\section{Phase-shift formula for the wind charge}
\label{app:wind}

\subsection{Premises and conventions}

The elementary charge is $e>0$, so an electron carries the charge $-e$. The wind force $\mathbf F_w$ is the momentum that the conduction electrons transfer to an impurity per unit time by scattering. In a uniform electric field $\mathbf E$ it defines the wind charge number $Z_w$:
\begin{equation}
\mathbf F_w = Z_w\, e\,\mathbf E .
\label{eq:def}
\end{equation}
The direct force of the field on the charge of the impurity is a separate term and is not part of $Z_w$. The derivation uses five premises.
\begin{enumerate}
\item The conduction electrons are free, with mass $m$, energy $\varepsilon=\hbar^2k^2/2m$, velocity $\mathbf v=\hbar\mathbf k/m$ and two spin states. Their equilibrium distribution $f_0(\varepsilon)$ is the step function at the Fermi energy $\varepsilon_F$. The density is $n=k_F^3/3\pi^2$.
\item The homogeneous metal relaxes towards $f_0$ with a constant time $\tau$. The mean free path is $L=v_F\tau$, with $v_F=\hbar k_F/m$ and $k_FL\gg1$. All results are of first order in $\mathbf E$.
\item The impurity is at rest and scatters elastically, without spin flip, through a spherical potential that vanishes beyond a finite radius. This potential includes the screening charge and is taken at zero field.
\item The electrons that reach the impurity have the distribution of the homogeneous metal.
\item The momentum given to the potential is taken up by the impurity.
\end{enumerate}

\subsection{Distribution of the incident electrons}

The field changes the wave vector at the rate $\dot{\mathbf k}=-e\mathbf E/\hbar$. The steady-state Boltzmann equation is therefore
\begin{equation}
-\frac{e}{\hbar}\,\mathbf E\cdot\nabla_{\mathbf k} f=-\frac{f-f_0}{\tau}.
\end{equation}
To first order, $f$ on the left is replaced by $f_0$. With $\nabla_{\mathbf k}f_0=\hbar\mathbf v\,\partial f_0/\partial\varepsilon$ and $\partial f_0/\partial\varepsilon=-\delta(\varepsilon-\varepsilon_F)$, the deviation $f_1=f-f_0$ becomes
\begin{equation}
f_1=e\tau\,\mathbf E\cdot\mathbf v\,\frac{\partial f_0}{\partial\varepsilon}
=-e\tau\,(\mathbf E\cdot\mathbf v)\,\delta(\varepsilon-\varepsilon_F).
\label{eq:f1}
\end{equation}
States with velocity against $\mathbf E$ gain electrons, as the negative charge requires.

\subsection{Momentum transfer}

Let $W_{\mathbf k\mathbf k'}$ be the rate at which the impurity scatters an electron from $\mathbf k$ to an empty state $\mathbf k'$. Each such event gives the impurity the momentum $\hbar(\mathbf k-\mathbf k')$. With the factor 2 for spin and the exclusion principle,
\begin{equation}
\mathbf F_w=2\sum_{\mathbf k,\mathbf k'}W_{\mathbf k\mathbf k'}\,\hbar(\mathbf k-\mathbf k')\,f_{\mathbf k}\,(1-f_{\mathbf k'}).
\end{equation}
For elastic scattering by a spherical potential, $W_{\mathbf k\mathbf k'}$ depends on the common energy and on the angle between $\mathbf k$ and $\mathbf k'$, so it is symmetric in the two vectors. The term with $f_{\mathbf k}f_{\mathbf k'}$ then changes sign when the labels are exchanged, and its sum vanishes. The term linear in $f_{\mathbf k}$ remains.

In a volume $V$, one electron in the state $\mathbf k$ represents an incident flux $v/V$. Its scattering rate into the solid angle $d\Omega'$ is $(v/V)(d\sigma/d\Omega')\,d\Omega'$. The components of $\mathbf k'$ perpendicular to $\mathbf k$ average to zero, and the parallel component is $k\cos\theta$. Hence
\begin{equation}
\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}\,\hbar(\mathbf k-\mathbf k')
=\frac{v}{V}\,\hbar\mathbf k\,\sigma_{\rm tr}(k),
\qquad
\sigma_{\rm tr}=\int(1-\cos\theta)\,\frac{d\sigma}{d\Omega'}\,d\Omega' .
\label{eq:str}
\end{equation}
The sum over $\mathbf k$ becomes $V\int d^3k/(2\pi)^3$. The part $f_0$ is even in $\mathbf k$ and gives no force, which leaves
\begin{equation}
\mathbf F_w=2\int\frac{d^3k}{(2\pi)^3}\,f_1\,v\,\hbar\mathbf k\,\sigma_{\rm tr}(k).
\end{equation}
Insert Eq.~\eqref{eq:f1} and write $\hat{\mathbf k}=\mathbf k/k$. The angular integral is $\int d\Omega\,\hat{\mathbf k}(\hat{\mathbf k}\cdot\mathbf E)=4\pi\mathbf E/3$. In the radial integral $dk=d\varepsilon/\hbar v$, so that
\begin{align}
\mathbf F_w
&=-\frac{e\tau}{4\pi^3}\,\frac{4\pi}{3}\,\mathbf E
\int\frac{d\varepsilon}{\hbar v}\,k^2\,v^2\,\hbar k\,\sigma_{\rm tr}(k)\,\delta(\varepsilon-\varepsilon_F)\nonumber\\
&=-e\mathbf E\,\frac{k_F^3}{3\pi^2}\,v_F\tau\,\sigma_{\rm tr}(k_F)
=-e\mathbf E\,nL\,\sigma_{\rm tr}(k_F).
\label{eq:force}
\end{align}
Comparison with Eq.~\eqref{eq:def} gives
\begin{equation}
Z_w=-nL\,\sigma_{\rm tr}(k_F).
\label{eq:ballistic}
\end{equation}

\subsection{Transport cross section from phase shifts}

The scattering amplitude of a spherical potential is
\begin{equation}
A(\theta)=\frac1k\sum_{l=0}^{\infty}(2l+1)\,a_l\,P_l(\cos\theta),
\qquad a_l=e^{i\delta_l}\sin\delta_l ,
\end{equation}
and $d\sigma/d\Omega'=|A|^2$. With $x=\cos\theta$, Eq.~\eqref{eq:str} requires the integral of $(1-x)|A|^2$. The two kinds of term follow from orthogonality and from the recurrence $(2l+1)xP_l=(l+1)P_{l+1}+lP_{l-1}$:
\begin{equation}
\int_{-1}^{1}P_lP_{l'}\,dx=\frac{2\,\delta_{ll'}}{2l+1},
\qquad
\int_{-1}^{1}xP_lP_{l+1}\,dx=\frac{2(l+1)}{(2l+1)(2l+3)} .
\end{equation}
Here $\delta_{ll'}$ is the Kronecker symbol. The integral of $xP_lP_{l'}$ vanishes unless $l$ and $l'$ differ by one. Each neighbouring pair occurs twice in $|A|^2$, as a term and its complex conjugate. Since ${\rm Re}(a_la_{l+1}^*)=\sin\delta_l\sin\delta_{l+1}\cos(\delta_l-\delta_{l+1})$,
\begin{equation}
\sigma_{\rm tr}=\frac{4\pi}{k^2}\sum_{l=0}^{\infty}
\left[(2l+1)\sin^2\delta_l
-2(l+1)\sin\delta_l\sin\delta_{l+1}\cos(\delta_l-\delta_{l+1})\right].
\end{equation}
For a potential of finite range these sums converge absolutely and may be regrouped. Write $2l+1=(l+1)+l$ and shift the index in the second part:
\begin{equation}
\sum_{l=0}^{\infty}(2l+1)\sin^2\delta_l
=\sum_{l=0}^{\infty}(l+1)\left(\sin^2\delta_l+\sin^2\delta_{l+1}\right).
\end{equation}
The identity
\begin{equation}
\sin^2\alpha+\sin^2\beta-2\sin\alpha\sin\beta\cos(\alpha-\beta)=\sin^2(\alpha-\beta)
\end{equation}
then combines all terms with the common factor $l+1$:
\begin{equation}
\sigma_{\rm tr}(k)=\frac{4\pi}{k^2}\sum_{l=0}^{\infty}(l+1)\sin^2(\delta_l-\delta_{l+1}).
\label{eq:sigma}
\end{equation}

\subsection{Result}

Equations~\eqref{eq:ballistic} and \eqref{eq:sigma}, with $n=k_F^3/3\pi^2$ and the phase shifts taken at the Fermi energy, yield
\begin{equation}
\boxed{\;Z_w=-\frac{4k_FL}{3\pi}\sum_{l=0}^{\infty}(l+1)\sin^2(\delta_l-\delta_{l+1})\;}
\label{eq:final}
\end{equation}
No term of the sum is negative. The wind force therefore points against $\mathbf E$, along the electron drift, whenever two neighbouring phase shifts differ by anything other than a multiple of $\pi$.

The force at a given current density $\mathbf j$ follows from the same distribution. Equation~\eqref{eq:f1} gives $\mathbf j=-2e\int f_1\mathbf v\,d^3k/(2\pi)^3=(ne^2\tau/m)\mathbf E$. Because $\tau/m=L/\hbar k_F$, elimination of $\mathbf E$ from Eq.~\eqref{eq:force} gives
\begin{equation}
\mathbf F_w=-\frac{\hbar k_F\,\sigma_{\rm tr}(k_F)}{e}\,\mathbf j .
\label{eq:j}
\end{equation}
The mean free path cancels: at fixed $\mathbf j$ and $\sigma_{\rm tr}$, a longer $L$ raises $|Z_w|$ and lowers $|\mathbf E|$ by the same factor.

\subsection{Numerical illustration: a model of Ge in Ag}

A Ge impurity in a Ag line is represented by a spherical scatterer in a free-electron metal. All parameters of this model are assumed, and its results belong to the model. The assumed Fermi wave number is $k_F=$ 12 nm$^{-1}$, the assumed mean free path is $L=$ 10 nm, and the assumed excess valence of the impurity over the host atom is $\Delta Z=$ 3. Thus $k_FL=$ 120 and $n=$ 58.4 nm$^{-3}$.

The phase shifts are assumed to vanish for $l\ge3$, with assumed values $\delta_0=$ 1.3 and $\delta_1=$ 0.8 in radians. The remaining one follows from the Friedel sum rule, which holds for a completely screened spherical impurity in a free-electron metal at zero temperature, with lattice distortion left out:
\begin{equation}
\Delta Z=\frac{2}{\pi}\sum_{l=0}^{\infty}(2l+1)\,\delta_l
\quad\Longrightarrow\quad
\delta_2=\frac15\left(\frac{\pi\,\Delta Z}{2}-\delta_0-3\delta_1\right).
\end{equation}
This gives $\delta_2=$ 0.202 and the following terms of Eq.~\eqref{eq:final}.
\begin{center}
\begin{tabular}{ccc}
\hline
$l$ & $\delta_l$ (rad) & $(l+1)\sin^2(\delta_l-\delta_{l+1})$\\
\hline
0 & 1.3 & 0.230\\
1 & 0.8 & 0.633\\
2 & 0.202 & 0.121\\
\hline
\end{tabular}
\end{center}
The term $l=1$, which contains the difference between the $p$ and $d$ phase shifts, is the largest. The sum is 0.984, the transport cross section is $\sigma_{\rm tr}=$ 0.0859 nm$^2$, and the wind charge number is
\begin{equation}
Z_w=-50.1 .
\end{equation}
For a given current density of 10000 A/mm$^2$, the field in the model line is 845 V/m. The wind force has the magnitude 0.0423 meV/nm and points against the current, from the cathode towards the anode.

The total $|Z_w|$ is compared with its contributions from $l=0$, 1 and 2 as $\delta_1$ varies, with $k_F=$ 12 nm$^{-1}$, $L=$ 10 nm, $\delta_0=$ 1.3 and $\Delta Z=$ 3 held fixed and $\delta_2$ taken from the Friedel sum rule. The contribution from $l=1$ vanishes at $\delta_1=\delta_2=$ 0.43 and is the largest at the assumed $\delta_1=$ 0.8. The total passes through a minimum between these two values, so the same excess valence gives different wind charges, depending on how it is shared among the phase shifts.

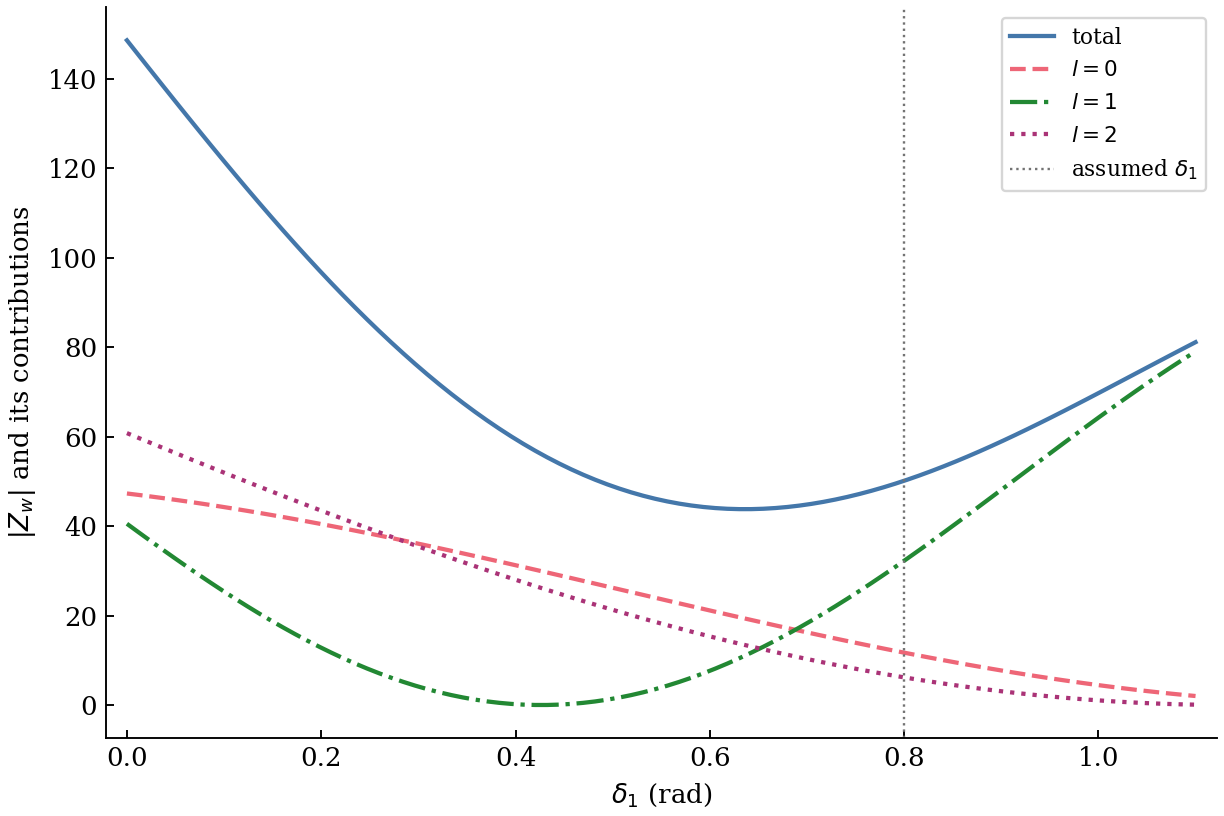

